Variational character of low-order perturbation sums, with an inverse problem for stretched H₂

1. Statement

Let H(λ) = H₀ + λV act on a space of finite dimension, with H₀ and V Hermitian and independent of the real parameter λ. The lowest eigenvalue E⁽⁰⁾ of H₀ is nondegenerate and has the normalised eigenvector |0⟩. The lowest eigenvalue of H(λ) is E(λ). The Rayleigh–Schrödinger corrections |1⟩, |2⟩, … are taken orthogonal to |0⟩ (intermediate normalisation). With E⁽¹⁾ = ⟨0|V|0⟩, the first correction solves

(H₀ − E⁽⁰⁾)|1⟩ = (E⁽¹⁾ − V)|0⟩,   (1)

and it determines

E⁽²⁾ = ⟨0|V|1⟩,  E⁽³⁾ = ⟨1|V − E⁽¹⁾|1⟩,  S = ⟨1|1⟩.   (2)

Statements I to III hold for all real λ, whether or not the perturbation series converges there.

I. The first-order sum is an upper bound: E(λ) ≤ E⁽⁰⁾ + λE⁽¹⁾.

II. The Rayleigh quotient W(λ) of |0⟩ + λ|1⟩ is an upper bound, and it equals

W(λ) = E⁽⁰⁾ + λE⁽¹⁾ + (λ²E⁽²⁾ + λ³E⁽³⁾)/(1 + λ²S).   (3)

III. E(λ) is a concave function of λ.

IV. The second-order sum T(λ) = E⁽⁰⁾ + λE⁽¹⁾ + λ²E⁽²⁾ is neither an upper nor a lower bound. If E⁽³⁾ ≠ 0, it lies above E(λ) for small λ of one sign and below E(λ) for small λ of the other sign.

2. Proofs

Coefficients. Projecting order n of the eigenvalue equation on ⟨0| gives E⁽ⁿ⁾ = ⟨0|V|n−1⟩. Projecting (1) on ⟨1| gives ⟨1|H₀ − E⁽⁰⁾|1⟩ = −⟨1|V|0⟩. The left side is real and not negative, so

⟨1|H₀ − E⁽⁰⁾|1⟩ = −E⁽²⁾,  E⁽²⁾ ≤ 0.   (4)

The second-order equation is (H₀ − E⁽⁰⁾)|2⟩ = (E⁽¹⁾ − V)|1⟩ + E⁽²⁾|0⟩. Together with the adjoint of (1) it gives E⁽³⁾ = ⟨0|V|2⟩ = −⟨1|H₀ − E⁽⁰⁾|2⟩ = ⟨1|V − E⁽¹⁾|1⟩, as stated in (2).

Proof of I. By the variational principle, the Rayleigh quotient ⟨ψ|H(λ)|ψ⟩/⟨ψ|ψ⟩ of any nonzero vector is at least E(λ). For ψ = |0⟩ the quotient is E⁽⁰⁾ + λE⁽¹⁾.

Proof of II. The vector ψ = |0⟩ + λ|1⟩ has ⟨ψ|ψ⟩ = 1 + λ²S. Write

H(λ) − E⁽⁰⁾ − λE⁽¹⁾ = (H₀ − E⁽⁰⁾) + λ(V − E⁽¹⁾).

The first operator on the right annihilates |0⟩, so by (4) its matrix element between ⟨ψ| and |ψ⟩ is −λ²E⁽²⁾. By (2), that of the second is 2λ²E⁽²⁾ + λ³E⁽³⁾. Adding the two and dividing by ⟨ψ|ψ⟩ gives (3), and the variational principle gives W(λ) ≥ E(λ).

Proof of III. Let λ = θλ₁ + (1 − θ)λ₂ with 0 ≤ θ ≤ 1, and let χ be a normalised ground state of H(λ). Since H is linear in λ,

E(λ) = θ⟨χ|H(λ₁)|χ⟩ + (1 − θ)⟨χ|H(λ₂)|χ⟩ ≥ θE(λ₁) + (1 − θ)E(λ₂).

This is concavity. The bound I is the tangent of the concave curve at λ = 0.

Proof of IV. A nondegenerate eigenvalue is analytic in λ near λ = 0, so E(λ) − T(λ) = λ³E⁽³⁾ + O(λ⁴). For E⁽³⁾ ≠ 0 this difference changes sign with λ.

3. Model of minimal-basis H₂

Two electrons occupy two real orthonormal orbitals A and B, centred on the two fixed nuclei and exchanged by inversion. The energy origin is chosen so that the diagonal one-electron elements and the nuclear repulsion drop out. Three unknown parameters remain:

• the one-electron element between A and B, written −t, with t > 0;
• the repulsion U of two electrons in the same orbital;
• the repulsion γ of one electron in A and one in B, with U > γ > 0.

As a premise of the model, two-electron integrals that contain the product of A and B at the same point are zero.

The molecular orbitals g = (A + B)/√2 and u = (A − B)/√2 have one-electron energies −t and +t. Inside the two-electron integrals, g² and u² both reduce to (A² + B²)/2, and gu equals (A² − B²)/2. The three Coulomb integrals therefore share one value J, and the exchange integral is K:

J = (U + γ)/2,  K = (U − γ)/2.

The singlet states of even parity are spanned by the determinants |g²⟩ and |u²⟩, and all eigenvalues below refer to this space. In it the Hamiltonian has diagonal elements J − 2t and J + 2t and off-diagonal element K. The bond is called stretched when the splitting 4t is smaller than the coupling K.

H₀ is the sum of the restricted Hartree–Fock operators of the two electrons for the reference |0⟩ = |g²⟩ (Møller–Plesset partition), and λ = 1 restores the molecular Hamiltonian. The orbital energies are ε(g) = −t + J and ε(u) = t + 2J − K, so the excitation energy of H₀ is

D = 2[ε(u) − ε(g)] = 4t + 2γ.

The diagonal elements of V are −J and −J − 2(J − K) = −J − 2γ. Hence E⁽⁰⁾ = 2(J − t) and E⁽¹⁾ = −J, and their sum is the Hartree–Fock energy J − 2t. The matrix M(λ) = H(λ) − E⁽⁰⁾ − λE⁽¹⁾ has the elements

M₁₁ = 0,  M₁₂ = M₂₁ = λK,  M₂₂ = D − 2γλ.   (5)

Equation (1) gives |1⟩ = −(K/D)|u²⟩, and (2) then gives

S = K²/D²,  E⁽²⁾ = −K²/D = −SD,  E⁽³⁾ = −2γS.   (6)

Let e(λ) and w(λ) denote E(λ) and W(λ) measured from the first-order sum. The lower eigenvalue of (5) is

e(λ) = (D − 2γλ − √Q)/2,  Q = (D − 2γλ)² + 4λ²K².   (7)

Its second derivative, −2(KD)²/Q^(3/2), is negative, in agreement with III. At λ = 1 it is the correlation energy

e(1) = 2t − r,  r = √(4t² + K²).   (8)

4. The inverse problem

The following values are made for the exercise. They stand for the output of a calculation on this model at one stretched bond length, in hartree (Eh), rounded to four decimals.

Second-order energy: a = E⁽²⁾ = -0.4094 Eh
Third-order energy: b = E⁽³⁾ = -0.3967 Eh
Rayleigh quotient minus Hartree–Fock energy: c = w(1) = -0.3116 Eh
Correlation energy from diagonalisation: d = -0.3210 Eh

The problem is to infer t, U and γ with their uncertainties from a, b and c, to check them against d, and to find the values of λ at which the second-order sum falls below the ground energy.

Solution. Parameters with t > 0 and U > γ > 0 exist if and only if a < b < 0 and a + b < c < 0. They are then unique and follow from

S = (a + b)/c − 1,   (9)

D = −a/S,  K = −a/√S,  γ = −b/(2S),  t = (b − a)/(4S),  U = γ − 2a/√S.   (10)

Proof. At λ = 1, equation (3) reads c = (a + b)/(1 + S), which is (9). The Rayleigh quotient thus supplies the norm of the first-order correction. Equations (6) then give D and γ, and K = D√S, where U > γ selects the positive root. The formula for t follows from 4t = D − 2γ. For admissible parameters S, γ and t are positive, which forces b < 0, b > a and a + b < c < 0. Conversely, these inequalities make S, K, γ and t in (9) and (10) positive, and substitution into (6) and (3) returns the data.

The given values satisfy the inequalities. They yield S = 1.587 and the model parameters

t = 0.00200 Eh,  U = 0.7750 Eh,  γ = 0.1250 Eh.

The ratio 4t/K = 0.0246 is below 1, so the bond is stretched in the sense of section 3.

5. Propagation of the errors

The rounding errors δa, δb and δc are taken as independent and uniformly distributed between −h and h, with h = 0.00005 Eh. Each has the standard deviation σ = h/√3 = 2.9 × 10⁻⁵ Eh. The propagation is carried to first order in these errors.

Differentiating (9), with (a + b)/c = 1 + S, gives

δS/S = [δa + δb − (1 + S)δc]/(cS).   (11)

The logarithmic differentials of (10) are

δD/D = δa/a − δS/S,
δK/K = δa/a − δS/(2S),
δγ/γ = δb/b − δS/S,
δt/t = (δb − δa)/(b − a) − δS/S.   (12)

The errors of U and of the predicted correlation energy (8) follow from these:

δU = 2δK + δγ,  δe(1) = 2(1 − 2t/r)δt − (K/r)δK.   (13)

After (11) is inserted, each inferred quantity p has an error of the form δp = p₁δa + p₂δb + p₃δc. Its standard uncertainty σ(p), its largest first-order error L(p) and its covariance with another quantity q are

σ(p) = σ√(p₁² + p₂² + p₃²),
L(p) = h(|p₁| + |p₂| + |p₃|),
cov(p, q) = σ²(p₁q₁ + p₂q₂ + p₃q₃).   (14)

The coefficients are pure numbers:

p | value (Eh) | p₁ | p₂ | p₃ | σ(p) (Eh)
D | 0.25798 | -0.108 | 0.522 | -1.350 | 4.2 × 10⁻⁵
K | 0.32499 | -0.465 | 0.329 | -0.850 | 3.0 × 10⁻⁵
γ | 0.12499 | 0.253 | -0.062 | -0.654 | 2.0 × 10⁻⁵
U | 0.77496 | -0.678 | 0.595 | -2.354 | 7.3 × 10⁻⁵
t | 0.002001 | -0.153 | 0.162 | -0.010 | 6.4 × 10⁻⁶
e(1) | -0.32101 | 0.162 | -0.009 | 0.829 | 2.4 × 10⁻⁵

The relative uncertainty of t is 0.32 %, more than ten times those of U (0.0094 %) and γ (0.016 %). The cause is the difference b − a = 4St in (12). Since |a| = SD, an error in that difference, taken relative to |a|, enters δt/t multiplied by D/(4t) = 32.2.

For t → 0 at fixed K and γ this factor grows without limit. The coefficients of t tend to −1/(4S), 1/(4S) and 0, so σ(t) tends to the finite value √2σ/(4S). Once (b − a)/2 ≤ h, the rounding intervals of a and b meet and the data no longer exclude t = 0. At the present S this threshold corresponds to t = 1.6 × 10⁻⁵ Eh.

The inferred quantities are correlated because they share the same data. For D and γ the correlation coefficient cov(D, γ)/[σ(D)σ(γ)] is 0.81. From t = (D − 2γ)/4,

σ(t)² = [σ(D)² + 4σ(γ)² − 4 cov(D, γ)]/16,

which reproduces the tabulated value. Omitting the covariance would give the larger value 1.5 × 10⁻⁵ Eh.

The datum d was not used in the inversion. It differs from the predicted e(1) by 8 × 10⁻⁶ Eh, which is less than the combined error limit h + L(e(1)) = 1.0 × 10⁻⁴ Eh. The four data are therefore consistent with the three-parameter model.

6. The bounds in the inferred model

For λ ≠ 0, the second-order sum of the model lies below E(λ) when λ < 0 or λ > λ*, and above it when 0 < λ < λ*, where

λ* = 2γD/K² = b/(Sa).   (15)

Proof. The characteristic polynomial of (5) is P(x) = x(x − D + 2γλ) − λ²K². Since P(0) < 0, it has one negative root, e(λ), and one positive root. A negative x therefore lies below e(λ) if and only if P(x) > 0. The second-order sum corresponds to the negative value x = λ²a = −λ²K²/D, for which

P(λ²a) = a²λ³(λ − λ*).

The sign of this product gives the stated ranges.

Equations (3) and (15) also give

W(λ) − T(λ) = S|a|λ³(λ − λ*)/(1 + λ²S),

which has the same sign. In this two-state model the second-order sum thus falls below the ground energy if and only if it falls below the Rayleigh quotient, and all three coincide at λ*. The inequality a < c in the data already shows that the sum lies below the ground energy at λ = 1.

The data give λ* = 0.6106. Its error is δλ*/λ* = δb/b − δa/a − δS/S, and (14) gives the standard uncertainty 1.2 × 10⁻⁴. The table lists energies in Eh, measured from the first-order sum, so that bound I is zero in every row.

λ | ground energy e(λ) | Rayleigh quotient w(λ) | second-order term λ²a
−1/2 | -0.0597 | -0.0378 | -0.1023
1/4 | -0.0294 | -0.0289 | -0.0256
1/2 | -0.1091 | -0.1088 | -0.1023
1 | -0.3210 | -0.3116 | -0.4094

In each row e(λ) < w(λ) < 0, whereas λ²a lies above e(λ) in the two middle rows and below it in the other two.

The radius of convergence ρ of the perturbation series follows from (7). Q has simple zeros at λ = D/(2γ ± 2iK), which are branch points of e(λ), so

ρ = D/[2√(γ² + K²)] = 0.370.

Since ρ < 1, the series diverges at λ = 1. There the second-order sum gives 127.5 % of the model's correlation energy and lies 0.0884 Eh below the ground energy. The Rayleigh quotient, built from the same first-order vector, gives 97.1 % and lies 0.0094 Eh above it, as statement II requires.

The plot below shows e(λ), w(λ) and λ²a against λ for the inferred parameters t = 0.00200 Eh, U = 0.7750 Eh and γ = 0.1250 Eh. The concave ground energy touches bound I at λ = 0, and the Rayleigh quotient never falls below it, staying close to it for positive λ up to 1, well beyond the radius of convergence ρ. The second-order term lies below e(λ) for λ < 0, runs slightly above it for 0 < λ < λ*, and drops below both other curves at λ* = 0.6106.

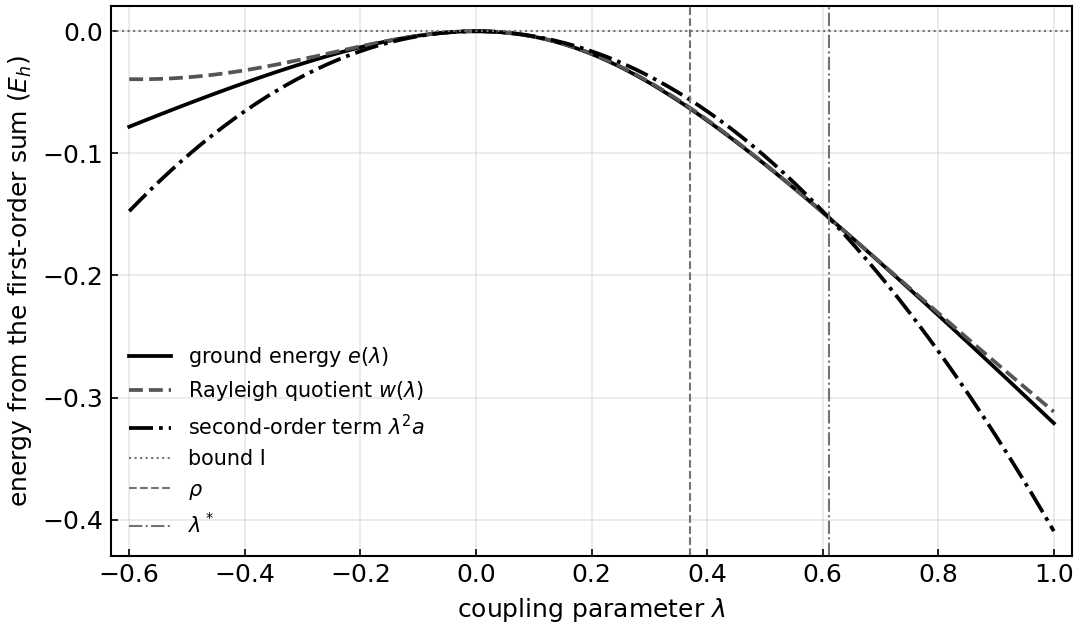

